# The energy-weighted sum rule in the random phase approximation

The random phase approximation (RPA) replaces the independent-particle excitations of an electron system by coupled modes with new energies and new oscillator strengths. We derive the sum of these strengths, find when it equals the number of electrons, and calculate how it changes in the Tamm–Dancoff approximation. At each **Predict**, work out an answer before reading on.

## 1. Premises and conventions

We use Hartree atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$. The labels 1 and 2 stand for space and spin coordinates, and integrals over them include spin sums.

1. There are $N$ nonrelativistic electrons with repulsion $1/r_{12}$, bound by a spin-independent local potential. *Local* means that the potential acts by multiplication with a function of position.
2. The reference state is a closed-shell determinant of real orthonormal spin orbitals $\phi_p$, with $\hat h\phi_p=\varepsilon_p\phi_p$. Indices $i,j$ denote occupied orbitals, $a,b$ virtual ones, and $p,q,s,t$ either kind. All gaps $\Delta_{ia}=\varepsilon_a-\varepsilon_i$ are positive.
3. A **local reference** has $\hat h=-\tfrac12\nabla^2+v(\mathbf r)$, where $v$ includes a static mean field. A **Hartree–Fock reference** has $\hat h=-\tfrac12\nabla^2+v(\mathbf r)-\hat K$, where $v$ is the external plus Hartree potential and $\hat K$ is the exchange operator.
4. The response is linear. The electrons feel the applied field, the induced Hartree potential and, with weight $\eta$, the induced exchange operator. The choice $\eta=0$ defines **direct RPA**. The choice $\eta=1$ with a Hartree–Fock reference defines **time-dependent Hartree–Fock** (TDHF).
5. The orbital basis is complete unless a finite one is specified. Sums include integrals over the continuum. The occupied orbitals decay fast enough for the sums to converge and for surface terms to vanish.
6. The reference is stable: the matrices $A+B$ and $A-B$ defined below are positive definite in the spin-singlet sector, which is the sector a spin-independent field excites.

The Coulomb integrals and the reference density matrix are

$$(pq|st)=\iint\frac{\phi_p(1)\phi_q(1)\,\phi_s(2)\phi_t(2)}{r_{12}}\,d1\,d2,\qquad \gamma(1,2)=\sum_j\phi_j(1)\phi_j(2).$$

The operator $\hat K$ has the kernel $\gamma(1,2)/r_{12}$. With $z_{pq}=\langle p|z|q\rangle$, we define two vectors indexed by the particle–hole pair $ia$:

$$d_{ia}=z_{ai},\qquad u_{ia}=-\langle a|\partial_z|i\rangle=\langle i|\partial_z|a\rangle .$$

The last equality is an integration by parts. For real orbitals the matrix of $z$ is symmetric and that of $\partial_z$ is antisymmetric.

## 2. From the driven orbitals to the RPA matrices

A uniform field $2\lambda\cos\omega t$ along $z$ gives each electron the potential energy $2\lambda z\cos\omega t$. To first order, write

$$\phi_i(t)=e^{-i\varepsilon_it}\Big[\phi_i+\sum_a\phi_a\big(x_{ia}e^{-i\omega t}+y_{ia}e^{i\omega t}\big)\Big],$$

with real forward amplitudes $x$ and backward amplitudes $y$. Admixtures of occupied orbitals are omitted, because orthonormality makes them cancel in the density matrix at this order.

**Predict.** Which combination of $x$ and $y$ determines the induced dipole moment?

Insert the orbitals in $\sum_j\phi_j(1,t)\phi_j^*(2,t)$. The first-order coefficient of $e^{-i\omega t}$ is

$$\delta\gamma(1,2)=\sum_{jb}\big[x_{jb}\,\phi_b(1)\phi_j(2)+y_{jb}\,\phi_j(1)\phi_b(2)\big].\tag{1}$$

The coefficient of $e^{i\omega t}$ has $x$ and $y$ interchanged. At coinciding points the two orbital products are equal, so the density depends on $x+y$. The induced dipole is $-2\,d\cdot(x+y)\cos\omega t$, and division by the field gives the polarisability

$$\alpha(\omega)=-\,d\cdot(x+y)/\lambda .\tag{2}$$

Between $\phi_a$ and $\phi_i$, the Hartree potential of (1) has the matrix element $\sum_{jb}(ia|jb)(x_{jb}+y_{jb})$. The exchange term contributes $-\eta\sum_{jb}[(ij|ab)x_{jb}+(ib|ja)y_{jb}]$. Project the time-dependent orbital equation on $\phi_a$ and collect the two frequencies:

$$(A-\omega)x+By=-\lambda d,\qquad Bx+(A+\omega)y=-\lambda d,\tag{3}$$

where

$$\begin{aligned}A_{ia,jb}&=\Delta_{ia}\delta_{ij}\delta_{ab}+(ia|jb)-\eta\,(ij|ab),\\ B_{ia,jb}&=(ia|jb)-\eta\,(ib|ja).\end{aligned}\tag{4}$$

Both matrices are real and symmetric. We write $\Delta$ for the diagonal matrix of gaps, $V$ for the matrix $(ia|jb)$, and $M_\pm=A\pm B$.

## 3. Modes and oscillator strengths

**Predict.** Add and subtract the two equations (3). Which of the resulting equations contains the driving field?

The field cancels in the difference and remains in the sum:

$$M_+(x+y)-\omega(x-y)=-2\lambda d,\qquad M_-(x-y)=\omega(x+y).\tag{5}$$

Eliminate $x-y$ and use (2):

$$\alpha(\omega)=2\,d\cdot\big(M_+-\omega^2M_-^{-1}\big)^{-1}d .\tag{6}$$

By premise 6, $M_-$ has a positive definite square root, and $C=M_-^{1/2}M_+M_-^{1/2}$ is symmetric and positive definite. The spectral theorem supplies a complete orthonormal set of real eigenvectors:

$$CT_n=\Omega_n^2T_n,\qquad \sum_nT_nT_n^{\mathsf T}=1,\qquad \Omega_n>0.\tag{7}$$

Define mode amplitudes $X_n$ and $Y_n$ by

$$(X+Y)_n=\Omega_n^{-1/2}M_-^{1/2}T_n,\qquad (X-Y)_n=\Omega_n^{1/2}M_-^{-1/2}T_n .\tag{8}$$

Multiplying the first by $M_+$ and the second by $M_-$ gives

$$M_+(X+Y)_n=\Omega_n(X-Y)_n,\qquad M_-(X-Y)_n=\Omega_n(X+Y)_n .\tag{9}$$

These are the equations (5) without a field, so the $\Omega_n$ are the RPA excitation energies. The scalar product of the two vectors (8) fixes the normalisation, $X_n\cdot X_n-Y_n\cdot Y_n=1$.

The inverse matrix in (6) equals $M_-^{1/2}(C-\omega^2)^{-1}M_-^{1/2}$. Expand it in the $T_n$ and use (8):

$$\alpha(\omega)=\sum_n\frac{f_n}{\Omega_n^2-\omega^2},\qquad f_n=2\,|d\cdot(X+Y)_n|^2\Omega_n .\tag{10}$$

The numerators $f_n$ are the oscillator strengths in the length form, for polarisation along $z$.

## 4. The energy-weighted sum

**Predict.** Insert (8) in $f_n$. What happens to the factor $\Omega_n$, and which of $M_+$ and $M_-$ survives the sum over $n$?

The factor $\Omega_n$ cancels against the square of $\Omega_n^{-1/2}$. The completeness relation in (7) then removes the eigenvectors:

$$\sum_n\Omega_n(X+Y)_n(X+Y)_n^{\mathsf T}=M_-^{1/2}\Big(\sum_nT_nT_n^{\mathsf T}\Big)M_-^{1/2}=M_- .$$

Multiplying by $d$ on both sides gives the central identity,

$$\boxed{\sum_n\Omega_n\,|d\cdot(X+Y)_n|^2=d\cdot(A-B)\,d}\tag{11}$$

The total strength is therefore $S=\sum_nf_n=2\,d\cdot M_-d$. The matrix $M_+$ affects the individual energies and strengths but has dropped out of their sum. We used completeness of the modes within the pair space, so (11) holds in a finite orbital basis as well.

## 5. Direct RPA

**Predict.** Set $\eta=0$ in (4). How much of the Coulomb coupling is left in $A-B$?

None is left. We have $A=\Delta+V$ and $B=V$, so $M_-=\Delta$ and $M_+=\Delta+2B$. Hence

$$S_{\rm dRPA}=2\sum_{ia}\Delta_{ia}d_{ia}^2=S_0,\tag{12}$$

where $S_0$ is the total strength of independent particles in the same orbitals.

Premise 6 is satisfied automatically here. For a real vector $c$, let $\rho_c(\mathbf r)$ be $\sum_{ia}c_{ia}\phi_i\phi_a$ summed over spin, and let $\tilde\rho_c(\mathbf k)=\int\rho_c\,e^{-i\mathbf k\cdot\mathbf r}d^3r$. Then

$$c\cdot Vc=\int\frac{d^3k}{(2\pi)^3}\,\frac{4\pi}{k^2}\,|\tilde\rho_c(\mathbf k)|^2\ge0,\tag{13}$$

so $M_+$ is positive definite along with $\Delta$.

Equation (12) can also be read from the diagrams. Write (6) as $\alpha=-d\cdot\chi d$. Then $\chi^{-1}=\chi_0^{-1}-V$, with the bubble $\chi_0=-2\Delta(\Delta^2-\omega^2)^{-1}$, and iteration gives the ring series $\chi=\chi_0+\chi_0V\chi_0+\cdots$. In a finite basis, a term with $m$ bubbles falls as $\omega^{-2m}$ at large $\omega$. By (10), $S$ is the coefficient of $-\omega^{-2}$ in $\alpha$, so the single bubble determines it.

**Predict.** Which property of $\hat h$ would make $S_0$ equal to $N$?

A local potential commutes with $z$, which leaves the kinetic commutator $[\hat h,z]=-\partial_z$. Its matrix element between $\phi_a$ and $\phi_i$ is $\Delta_{ia}d_{ia}=u_{ia}$. For direct RPA with a local reference, therefore,

$$(A-B)\,d=u,\tag{14}$$

and $S=2\,d\cdot u$. To evaluate this product, use orbital completeness in the form $\sum_a|a\rangle\langle a|=1-\sum_j|j\rangle\langle j|$:

$$2\,d\cdot u=-2\sum_i\langle i|z\,\partial_z|i\rangle+2\sum_{ij}z_{ij}\langle j|\partial_z|i\rangle .$$

The double sum contracts a symmetric with an antisymmetric matrix and vanishes. In the first sum, integration by parts gives $\langle i|z\,\partial_z|i\rangle=\tfrac12\int z\,\partial_z\phi_i^2=-\tfrac12$. Thus

$$2\,d\cdot u=N .\tag{15}$$

Direct RPA with a local reference obeys the **Thomas–Reiche–Kuhn sum rule**, $S=N$. The proof of (15) made no use of $\hat h$, so (15) holds for Hartree–Fock orbitals too.

## 6. Exchange and the Thouless theorem

The operator $\hat K$ does not commute with $z$. For a Hartree–Fock reference, the matrix element of $[\hat h,z]$ becomes

$$\Delta_{ia}d_{ia}=u_{ia}-\langle a|[\hat K,z]|i\rangle .\tag{16}$$

**Predict.** With $\eta=1$, the matrix $A-B$ contains the extra terms $(ib|ja)-(ij|ab)$. What do they produce when they act on $d$?

They produce the commutator in (16). To show this, start from its kernel, $\gamma(1,2)(z_2-z_1)/r_{12}$, which gives

$$\langle a|[\hat K,z]|i\rangle=\sum_j\iint\frac{\phi_a(1)\phi_j(1)\,(z_2-z_1)\,\phi_j(2)\phi_i(2)}{r_{12}}\,d1\,d2 .$$

Attach each factor $z$ to the orbital $\phi_j$ at the same point and expand $z\phi_j=\sum_pz_{pj}\phi_p$:

$$\langle a|[\hat K,z]|i\rangle=\sum_{jp}z_{pj}\big[(ip|ja)-(ij|ap)\big].$$

For occupied $p$, the bracket changes sign when $p$ and $j$ are interchanged, while $z_{pj}$ does not. Those terms cancel, and the virtual ones remain:

$$\langle a|[\hat K,z]|i\rangle=\sum_{jb}\big[(ib|ja)-(ij|ab)\big]d_{jb}.\tag{17}$$

Adding (16) and (17) gives $(A-B)d=u$ again. Equations (11) and (15) then yield

$$S_{\rm TDHF}=N,$$

which is the **Thouless theorem** for the dipole operator.

**Predict.** Keep the Hartree–Fock orbitals and gaps but set $\eta=0$. Is the total strength still $N$?

Equation (12) still holds, but nothing now cancels the commutator in (16):

$$S_0=N-2\sum_{ia}z_{ia}\langle a|[\hat K,z]|i\rangle .$$

The commutator is antisymmetric, so extending the sum over $a$ to the occupied orbitals adds zero. Completeness turns the sum into $\iint\gamma^2\,z_1(z_2-z_1)/r_{12}$. Averaging this integrand with its image under $1\leftrightarrow2$ gives

$$S_0=N+\iint\gamma(1,2)^2\,\frac{(z_1-z_2)^2}{r_{12}}\,d1\,d2>N .$$

Direct RPA preserves the independent-particle sum of its reference, and for a Hartree–Fock reference that sum exceeds $N$.

## 7. Length and velocity forms

Take the trace of (1) with $\partial_z$. Because this operator is antisymmetric, the result is $u\cdot(x-y)$. We accordingly define the strength in the velocity form as

$$f_n^{\rm v}=\frac{2}{\Omega_n}\,|u\cdot(X-Y)_n|^2 .$$

**Predict.** Does (14) make the two forms agree mode by mode, or just in the sum?

They agree mode by mode. Use (14), the symmetry of $M_-$, and the second equation (9):

$$u\cdot(X-Y)_n=d\cdot M_-(X-Y)_n=\Omega_n\,d\cdot(X+Y)_n .\tag{18}$$

Squaring gives $f_n^{\rm v}=f_n$. This holds for TDHF and for direct RPA with a local reference, since both satisfy (14).

## 8. The Tamm–Dancoff approximation

The Tamm–Dancoff approximation (TDA) keeps $A$ and sets $B=0$. Its modes have $Y_n=0$ and are the orthonormal eigenvectors of $A$.

**Predict.** In direct RPA, does dropping $B$ raise or lower the total strength?

Equation (11) applies with $A$ in place of $A-B$, so

$$S_{\rm TDA}=2\,d\cdot Ad=S+2\,d\cdot Bd .\tag{19}$$

For $\eta=0$ we have $B=V$, and (13) makes the added term positive unless $\rho_d$ vanishes. It cannot vanish, because $\int z\rho_d\,d^3r=d\cdot d$, and $d\ne0$ by (15). The total strength therefore rises. The relation (18) also acquires an extra term: with $u=(A-B)d$, a TDA mode obeys $u\cdot X_n=\Omega_n\,d\cdot X_n-d\cdot BX_n$.

Now let two electrons occupy one spherical spatial orbital $\varphi$. Parity gives $\langle\varphi|z|\varphi\rangle=0$, so $z\varphi$ lies in the virtual space and $\sum_ad_{ia}\phi_a$ has the spatial part $z\varphi$ for each spin. Define

$$J=\iint\frac{z_1\varphi(r_1)^2\;z_2\varphi(r_2)^2}{r_{12}}\,d^3r_1\,d^3r_2>0 .$$

The direct part of $d\cdot Bd$ has two independent spin sums and equals $4J$. The exchange part requires all four spins to be equal and contributes $-2\eta J$. For direct RPA with a local reference, and for TDHF, (19) becomes

$$S_{\rm TDA}=2+(8-4\eta)J,\tag{20}$$

with $J$ evaluated for the respective reference orbital. Both sums exceed $N$.

## 9. Numerical illustration: a two-electron ion

Take $N=2$ electrons and nuclear charge $Z$, and apply direct RPA to the model local reference $v=-\zeta/r$. Here $\zeta=Z-\sigma>0$, with an assumed screening constant $\sigma=0.3$. All numbers below belong to this model. The occupied orbital and its energy are

$$\varphi=\sqrt{\zeta^3/\pi}\;e^{-\zeta r},\qquad \varepsilon=-\zeta^2/2 .$$

**Predict.** Can a basis with two virtual spatial orbitals give $S=N$?

It can, if it contains $z\varphi$. For a local reference, (14) is the projection of $(\hat h-\varepsilon)z\varphi=-\partial_z\varphi$ on the virtual orbitals, and (15) uses completeness to expand $z\varphi$. Both steps survive in a finite space that contains this function. Choose

$$\psi_1=\sqrt{\frac{2}{15}}\,\zeta^2rz\,\varphi,\qquad \psi_2=\frac{2}{\sqrt6}\,\zeta(3-\zeta r)z\,\varphi ,$$

for which $\zeta z\varphi=\sqrt{5/6}\,\psi_1+\sqrt{1/6}\,\psi_2$.

The one-electron integrals follow from the moments $\langle r^m\rangle=(m+2)!/[2(2\zeta)^m]$ of $\varphi^2$ and from the integration by parts $\langle g\varphi|\hat h-\varepsilon|g'\varphi\rangle=\tfrac12\int\varphi^2\,\nabla g\cdot\nabla g'\,d^3r$, where $g$ and $g'$ are real functions. They show that $\psi_1$ and $\psi_2$ are orthonormal and diagonalise $\hat h$ within their span. Forming normalised singlet combinations of the spin-up and spin-down pairs multiplies $d$ and $u$ by $\sqrt2$:

$$\Delta=\zeta^2\begin{pmatrix}2/5&0\\0&1\end{pmatrix},\quad d=\frac{\sqrt2}{\zeta}\begin{pmatrix}\sqrt{5/6}\\ \sqrt{1/6}\end{pmatrix},\quad u=\sqrt2\,\zeta\begin{pmatrix}\sqrt{2/15}\\ 1/\sqrt6\end{pmatrix}.$$

These satisfy $\Delta d=u$. The independent-particle strengths $2\Delta_ad_a^2$ are $4/3$ and $2/3$ for every $Z$.

In the singlet basis $A=\Delta+2U$ and $B=2U$, where $U_{ab}=(\varphi\psi_a|\varphi\psi_b)$. Put $\kappa=k/(2\zeta)$ and let $\theta$ be the angle between $\mathbf k$ and the $z$ axis. The Fourier transform of $\varphi\psi_a$ is $-i\,w_a(\kappa)\cos\theta$, with

$$w_1=\sqrt{\frac{2}{15}}\,\frac{\kappa(5-\kappa^2)}{(1+\kappa^2)^4},\qquad w_2=\frac{2}{\sqrt6}\,\frac{\kappa(1+7\kappa^2)}{(1+\kappa^2)^4}.$$

The Fourier form of the Coulomb integral, as in (13), gives

$$U_{ab}=\frac{4\zeta}{3\pi}\int_0^\infty w_aw_b\,d\kappa ,$$

so that $U_{11}=0.0321\,\zeta$, $U_{12}=0.0423\,\zeta$ and $U_{22}=0.0877\,\zeta$. Likewise, $z\varphi^2$ has the transform $-2i\kappa\cos\theta/[\zeta(1+\kappa^2)^3]$. With (20) this gives

$$J=\frac{16}{3\pi\zeta}\int_0^\infty\frac{\kappa^2\,d\kappa}{(1+\kappa^2)^6},\qquad S_{\rm TDA}=N+8J=N+\frac{7}{12\,(Z-\sigma)} .\tag{21}$$

Since the two-function space contains $z\varphi$, this TDA sum is also that of the complete basis.

**Predict.** Take $Z=3$, the model of Li$^+$, with $\zeta=2.7$. Before diagonalising anything, what totals do you expect for the RPA and TDA length strengths?

Equations (12) and (21) require $2$ and $2.216$. Diagonalising $C=\Delta^{1/2}(\Delta+4U)\Delta^{1/2}$ for RPA and $A$ for TDA gives the following modes of the two-function basis, with energies in hartree.

| Method and form | $\Omega_1$ | $\Omega_2$ | $f_1$ | $f_2$ | Sum |
|---|---|---|---|---|---|
| Independent particles | 2.916 | 7.290 | 1.333 | 0.667 | 2.000 |
| Direct RPA, length | 3.070 | 7.755 | 1.254 | 0.746 | 2.000 |
| Direct RPA, velocity | 3.070 | 7.755 | 1.254 | 0.746 | 2.000 |
| Direct TDA, length | 3.078 | 7.775 | 1.344 | 0.872 | 2.216 |
| Direct TDA, velocity | 3.078 | 7.775 | 1.126 | 0.679 | 1.806 |

Direct RPA raises both excitation energies and moves a strength of 0.080 from the lower mode to the upper one. Its total stays at $N$, and its length and velocity strengths agree for each mode. In TDA the velocity sum falls below $N$, while the length sum exceeds $N$ by 10.8 percent. That excess is the term $2\,d\cdot Bd$, which full RPA subtracts through $A-B$.

The total strength $S$ of the two-function basis is plotted against the nuclear charge $Z$, with $\sigma=0.3$ held fixed. Direct RPA gives $S=N=2$ in both forms at every $Z$, while the TDA length sum lies above this value, following (21), and the TDA velocity sum lies below it. Both TDA sums approach $N$ as $Z$ grows, because the neglected coupling $B$ scales as $\zeta$ and the gaps as $\zeta^2$.

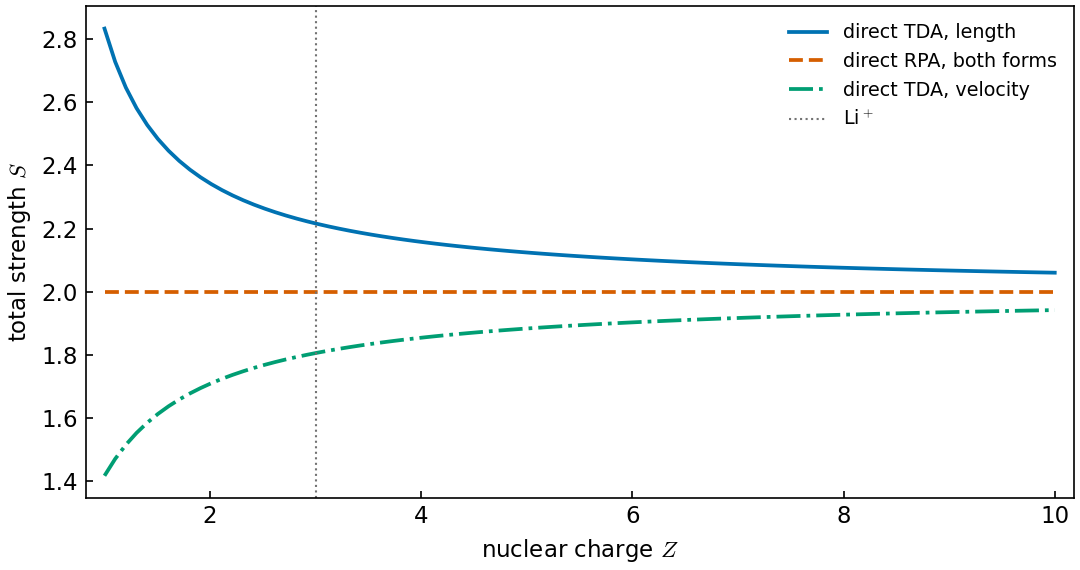

